\section*{Dose of an exponential boron tail comes out too high although every node value is right}

I put a channelled boron tail in silicon on a one-dimensional mesh. The tail is modelled as
\begin{equation}
C(x)=C_0\,e^{-x/L},\qquad 0\le x\le X, \label{eq:profile}
\end{equation}
with decay length $L=10$ nm, cut-off depth $X=80$ nm and an assumed start value $C_0$ of 10¹⁸ cm$^{-3}$. The depth $x$ is counted from the point where the tail begins. Every node carries the value of this formula, and between nodes the concentration is interpolated linearly.

When I integrate the interpolated profile, the dose is 8.20\% above the integral of the formula on a mesh of 10 nm spacing, and 2.07\% above it on a mesh of 5 nm spacing. I suspected the deep half of the tail. So I split everything below 40 nm into 2 nm cells and left the 10 nm cells above. The excess is still 8.06\%.

If the node values are right, where does the excess come from? Is it the same in every cell? Which spacing keeps it below 1\%? And would interpolating $\log C$ remove it?

\section*{Answer}

The straight line between two correct node values lies above the exponential. In a cell of width $h$ this multiplies the dose by
\begin{equation}
\rho(s)=\frac{s}{2}\coth\frac{s}{2},\qquad s=\frac{h}{L}, \label{eq:rho}
\end{equation}
at any depth. For small $s$ the factor is $1+s^2/12$ to leading order. Interpolating $\ln C$ removes the excess, provided that the logarithmic interpolant itself is integrated. The problems below build this up one step at a time, and the last one returns to your mesh.

Conventions: the dose is the integral of $C$ over depth, in atoms per area. Nodes are $x_0<x_1<\dots<x_N$ with $x_0=0$ and $x_N=X$, and $C_i=C(x_i)$ without rounding. ``Excess'' means the dose of the linear interpolant divided by the true dose, minus one.

\subsection*{Problem 1: one cell, two doses}

Take the cell from $x_i$ to $x_{i+1}=x_i+h$. Find its true dose $D_i$, the dose $D_i^{\rm lin}$ of the linear interpolant, and their ratio.

\textbf{Solution.} The node values are related by $C_{i+1}=C_i e^{-s}$. Integrating the exponential gives
\begin{equation}
D_i=\int_{x_i}^{x_i+h}C_0e^{-x/L}\,dx=L\,C_i\left(1-e^{-s}\right). \label{eq:true}
\end{equation}
For the interpolant, write $x=x_i+th$ with $0\le t\le1$. Then
\begin{equation}
C^{\rm lin}=C_i\left[1-t\left(1-e^{-s}\right)\right],
\end{equation}
and since the mean of $t$ over the cell is $1/2$,
\begin{equation}
D_i^{\rm lin}=h\,C_i\left[1-\tfrac12\left(1-e^{-s}\right)\right]=\frac{h}{2}\,C_i\left(1+e^{-s}\right). \label{eq:lin}
\end{equation}
This is the trapezoidal rule. In the ratio the node value $C_i$ cancels:
\begin{equation}
\frac{D_i^{\rm lin}}{D_i}=\frac{s}{2}\,\frac{1+e^{-s}}{1-e^{-s}}
=\frac{s}{2}\,\frac{e^{s/2}+e^{-s/2}}{e^{s/2}-e^{-s/2}}=\frac{s}{2}\coth\frac{s}{2}.
\end{equation}
The second step multiplies numerator and denominator by $e^{s/2}$. Because $C_i$ has dropped out, the factor depends on the cell width and the decay length, and not on the depth of the cell.

\subsection*{Problem 2: why correct nodes give a wrong dose}

Let $C$ be any twice continuously differentiable profile, sampled without error at $a$ and $b=a+h$. Express $D^{\rm lin}-D$ for this cell through $C''$, and read off the sign for the exponential.

\textbf{Solution.} Use the weight $w(x)=(x-a)(b-x)$. It vanishes at both nodes, its slope is $w'(a)=h$ and $w'(b)=-h$, and $w''=-2$. Two integrations by parts give
\begin{align}
\int_a^b w\,C''\,dx&=-\int_a^b w'\,C'\,dx
=-\bigl[w'C\bigr]_a^b+\int_a^b w''\,C\,dx \nonumber\\
&=h\left[C(a)+C(b)\right]-2\int_a^b C\,dx .
\end{align}
Half of the right-hand side is the trapezoidal dose minus the true dose, so
\begin{equation}
D^{\rm lin}-D=\frac12\int_a^b (x-a)(b-x)\,C''(x)\,dx . \label{eq:kernel}
\end{equation}
The weight is positive between the nodes. The error therefore comes from the curvature inside the cell, which the two node values do not fix. For the exponential, $C''=C/L^2>0$, and the linear interpolant overestimates the dose in every cell. In a cell where $C''<0$ throughout, the same formula gives an underestimate.

\subsection*{Problem 3: how large the factor is}

Show that for every $s>0$
\begin{equation}
1+\frac{s^2}{12}-\frac{s^4}{720}<\rho(s)<1+\frac{s^2}{12}, \label{eq:bounds}
\end{equation}
that $\rho$ increases with $s$, and that halving the spacing divides the excess by less than four.

\textbf{Solution.} The partial-fraction expansion of the hyperbolic cotangent, valid for real $z\neq0$, is
\begin{equation}
\coth z=\frac1z+\sum_{n=1}^{\infty}\frac{2z}{z^2+\pi^2n^2}.
\end{equation}
With $z=s/2$, multiplication by $z$ gives
\begin{equation}
\rho(s)=1+\sum_{n=1}^{\infty}T_n(s),\qquad T_n(s)=\frac{2s^2}{s^2+4\pi^2n^2}. \label{eq:series}
\end{equation}
Each $T_n$ increases with $s$, because $T_n=2-8\pi^2n^2/(s^2+4\pi^2n^2)$. Hence $\rho$ increases too.

For the bounds, compare $T_n$ with $2s^2/(4\pi^2n^2)$. The sum of the latter is $s^2/12$, since $\sum n^{-2}=\pi^2/6$. Subtracting term by term,
\begin{equation}
\rho(s)=1+\frac{s^2}{12}-\sum_{n=1}^{\infty}\frac{s^4}{2\pi^2n^2\left(s^2+4\pi^2n^2\right)}. \label{eq:remainder}
\end{equation}
The remaining sum is positive, which proves the upper bound. Dropping $s^2$ in its denominator enlarges it to
\begin{equation}
\frac{s^4}{8\pi^4}\sum_{n=1}^{\infty}\frac1{n^4}=\frac{s^4}{8\pi^4}\,\frac{\pi^4}{90}=\frac{s^4}{720},
\end{equation}
which proves the lower bound. Dividing $\rho-1$ by $s^2$ and letting $s\to0$ then leaves the coefficient $1/12$.

Finally, halve the spacing. Term by term,
\begin{equation}
\frac{T_n(s)}{T_n(s/2)}=\frac{s^2+16\pi^2n^2}{s^2+4\pi^2n^2}<4 ,
\end{equation}
so $\rho(s)-1<4\left[\rho(s/2)-1\right]$. By \eqref{eq:bounds} the ratio of the two excesses tends to four as $s\to0$: the dose error is of second order in the spacing.

At the other end, $\coth(s/2)\to1$ as $s\to\infty$, and the factor approaches $s/2$. In that limit the triangle under the straight line, of area $hC_i/2$, replaces a true dose of $LC_i$.

\subsection*{Problem 4: from one cell to the whole mesh}

Let the cells have widths $h_i$, with $s_i=h_i/L$. Find the factor for the total dose. Then show that summing node values times node volumes gives the same dose, where the node volume reaches halfway to each neighbour and stops at the ends of the mesh.

\textbf{Solution.} Adding the cells gives $D^{\rm lin}=\sum_i\rho(s_i)D_i$. With $D=\sum_iD_i$,
\begin{equation}
\frac{D^{\rm lin}}{D}=\sum_{i=0}^{N-1}w_i\,\rho(s_i),\qquad
w_i=\frac{D_i}{D}=\frac{e^{-x_i/L}-e^{-x_{i+1}/L}}{1-e^{-X/L}} . \label{eq:weights}
\end{equation}
The weights are the shares of the true dose and add up to one. On a uniform mesh all $\rho(s_i)$ are equal, and the total dose carries the same factor $\rho(s)$ as each cell, for any number of cells.

The relative excess is then the same everywhere, but the surplus atoms are not spread evenly. A cell contributes $[\rho(s)-1]D_i$ of them, which falls with depth as $e^{-x_i/L}$. If $y$ is a node of the uniform mesh, the cells above $y$ hold the fraction
\begin{equation}
f(y)=\frac{1-e^{-y/L}}{1-e^{-X/L}} \label{eq:fraction}
\end{equation}
of the total surplus.

For the node volumes, cut each cell at its middle. The cell hands the width $h_i/2$ to its left node and $h_i/2$ to its right node, and so adds $h_i(C_i+C_{i+1})/2$ to the sum. This is the trapezoidal dose of that cell. A code that stores the doping at nodes and multiplies by node volumes therefore has the factor \eqref{eq:weights} as well, even if it never draws a straight line.

\subsection*{Problem 5: interpolating the logarithm}

Interpolate $\ln C$ linearly between two positive, unequal node values $C_i$ and $C_{i+1}$. Find the dose of this interpolant and compare it with the linear one. What happens for the exponential, and what happens if the interpolant is first sampled on a finer mesh and then summed by trapezoids?

\textbf{Solution.} Linear interpolation of the logarithm means
\begin{equation}
C^{\log}(x_i+th)=C_i\left(\frac{C_{i+1}}{C_i}\right)^{t},\qquad 0\le t\le 1,
\end{equation}
and its integral over the cell is
\begin{equation}
D_i^{\log}=h\,\frac{C_i-C_{i+1}}{\ln\left(C_i/C_{i+1}\right)} . \label{eq:logmean}
\end{equation}
For the exponential, $C_{i+1}/C_i=e^{-s}$. Then $C^{\log}=C_ie^{-st}$ coincides with $C$ at every point of the cell, and \eqref{eq:logmean} becomes $hC_i(1-e^{-s})/s=LC_i(1-e^{-s})$, the true dose \eqref{eq:true}. The excess is zero for any spacing.

For general node values, put $\sigma_i=\ln(C_i/C_{i+1})$. The ratio of the two interpolated doses is
\begin{equation}
\frac{D_i^{\rm lin}}{D_i^{\log}}=\frac{\sigma_i}{2}\,\frac{C_i+C_{i+1}}{C_i-C_{i+1}}=\frac{\sigma_i}{2}\coth\frac{\sigma_i}{2}=\rho(\sigma_i).
\end{equation}
So the disagreement between the two rules can be read from the node values, without fitting a decay length. For the exponential $\sigma_i=s$, and the result of Problem 1 returns.

Now sample $C^{\log}$ at the ends of $m$ equal subcells and sum by trapezoids. The sampled values are correct for the exponential, but each subcell has width $h/m$ and brings back the factor $\rho(s/m)$. With $m=1$ nothing is gained: the logarithmic interpolant passes through the same nodes, and the trapezoidal sum sees the nodes alone. The cure consists in integrating by \eqref{eq:logmean}.

\subsection*{Problem 6: spacing for a given tolerance}

The excess on a uniform mesh is to stay below $\varepsilon>0$. Give a sufficient spacing, and show how close it is to the largest permitted one when the latter does not exceed $L$.

\textbf{Solution.} The upper bound in \eqref{eq:bounds} gives $\rho(s)-1<s^2/12$. Hence
\begin{equation}
h\le L\sqrt{12\,\varepsilon} \label{eq:rule}
\end{equation}
is sufficient. Because $\rho$ increases continuously from one without limit, there is a single $s_\varepsilon$ with $\rho(s_\varepsilon)=1+\varepsilon$, and the excess is below $\varepsilon$ precisely for $h<s_\varepsilon L$. The lower bound in \eqref{eq:bounds} gives
\begin{equation}
12\,\varepsilon>s_\varepsilon^2\left(1-\frac{s_\varepsilon^2}{60}\right).
\end{equation}
For $s_\varepsilon\le1$ the bracket is at least $59/60$, so
\begin{equation}
\sqrt{12\,\varepsilon}<s_\varepsilon<\sqrt{\frac{60}{59}}\,\sqrt{12\,\varepsilon}.
\end{equation}
Under this premise, rule \eqref{eq:rule} gives away less than 0.84\% of the permitted spacing.

\subsection*{Problem 7: your boron tail}

Apply the results to the profile \eqref{eq:profile} with $L=10$ nm and $X=80$ nm. Explain your three readings, find the smallest number of equal cells that keeps the excess below 1\%, and find out whether a graded mesh with the same number of cells does better.

\textbf{Solution.} \emph{The uniform meshes.} The true dose is $C_0L(1-e^{-X/L})$, which is 9.997 × 10¹¹ cm$^{-2}$. Your mesh of 10 nm has $s=1$, and the linear interpolant returns 1.082 × 10¹² cm$^{-2}$. The surplus is 8.19 × 10¹⁰ cm$^{-2}$. The table gives the excess for four spacings, next to the leading term $s^2/12$.

\begin{center}
\begin{tabular}{cccc}
$h$ (nm) & $s=h/L$ & $\rho(s)-1$ (\%) & $s^2/12$ (\%)\\
\hline
2 & 0.20 & 0.3331 & 0.3333\\
5 & 0.50 & 2.075 & 2.083\\
10 & 1.0 & 8.198 & 8.333\\
20 & 2.0 & 31.30 & 33.33
\end{tabular}
\end{center}

The rows for 10 nm and 5 nm are your first two readings. Their ratio is 3.95, below four as Problem 3 requires.

\emph{The refined deep half.} By \eqref{eq:fraction}, the cells above 40 nm hold 98.2\% of the surplus on the uniform mesh. Refining below that depth leaves this part untouched. With $f=f(y)$ at $y=40$ nm, equation \eqref{eq:weights} gives for your third mesh
\begin{equation}
f\left[\rho(h_{\rm c}/L)-1\right]+(1-f)\left[\rho(h_{\rm f}/L)-1\right],
\end{equation}
where $h_{\rm c}=10$ nm and $h_{\rm f}=2$ nm. The value is 8.06\%, your third reading.

Why does refining the deep half help so little? The plot shows the exponential tail with $L=10$ nm and $C_0=10^{18}$ cm$^{-3}$, together with its linear interpolant on the uniform mesh of 10 nm spacing, before any refinement. The two curves meet at every node, and the area between them, which is the surplus dose, lies almost entirely above the marked depth of 40 nm, where your refinement begins.

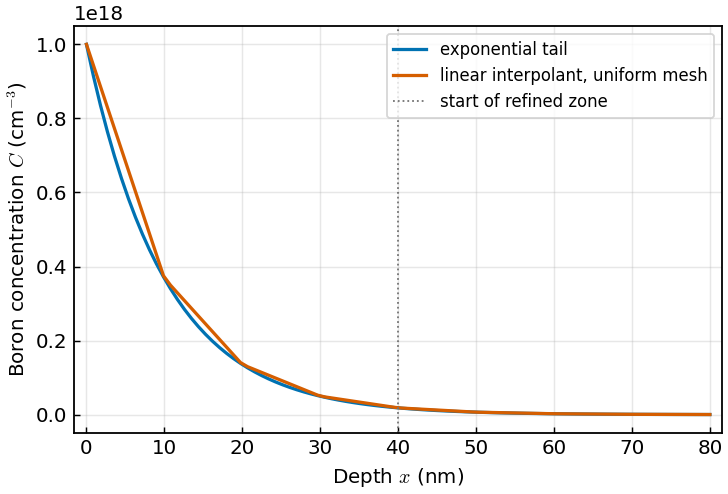

\emph{Equal cells for the tolerance.} Rule \eqref{eq:rule} asks for $h\le 3.46$ nm. The smallest number of equal cells that meets it is 24, with a spacing of 3.33 nm and an excess of 0.924\%. One cell fewer gives 1.01\%, which misses the tolerance. Since $\rho$ increases with spacing, still fewer cells miss it too, and 24 is the minimum for equal cells.

\emph{The same number of cells, graded.} Exchange your two zones: 2 nm cells above 40 nm and 10 nm cells below. This also makes 24 cells. The weights in \eqref{eq:weights} now put the small factor where the dose is:
\begin{equation}
f\left[\rho(h_{\rm f}/L)-1\right]+(1-f)\left[\rho(h_{\rm c}/L)-1\right],
\end{equation}
which is 0.475\%. The graded mesh beats the uniform one at equal cell count.

\emph{The logarithm.} On your original 10 nm mesh, summing \eqref{eq:logmean} over the cells returns the true dose. If you instead insert log-interpolated nodes every 2 nm and keep the trapezoidal sum, Problem 5 with $m=5$ leaves an excess of 0.333\%.

So for this exponential tail, either integrate the logarithmic interpolant, or keep the linear one and spend the fine cells at the top of the tail.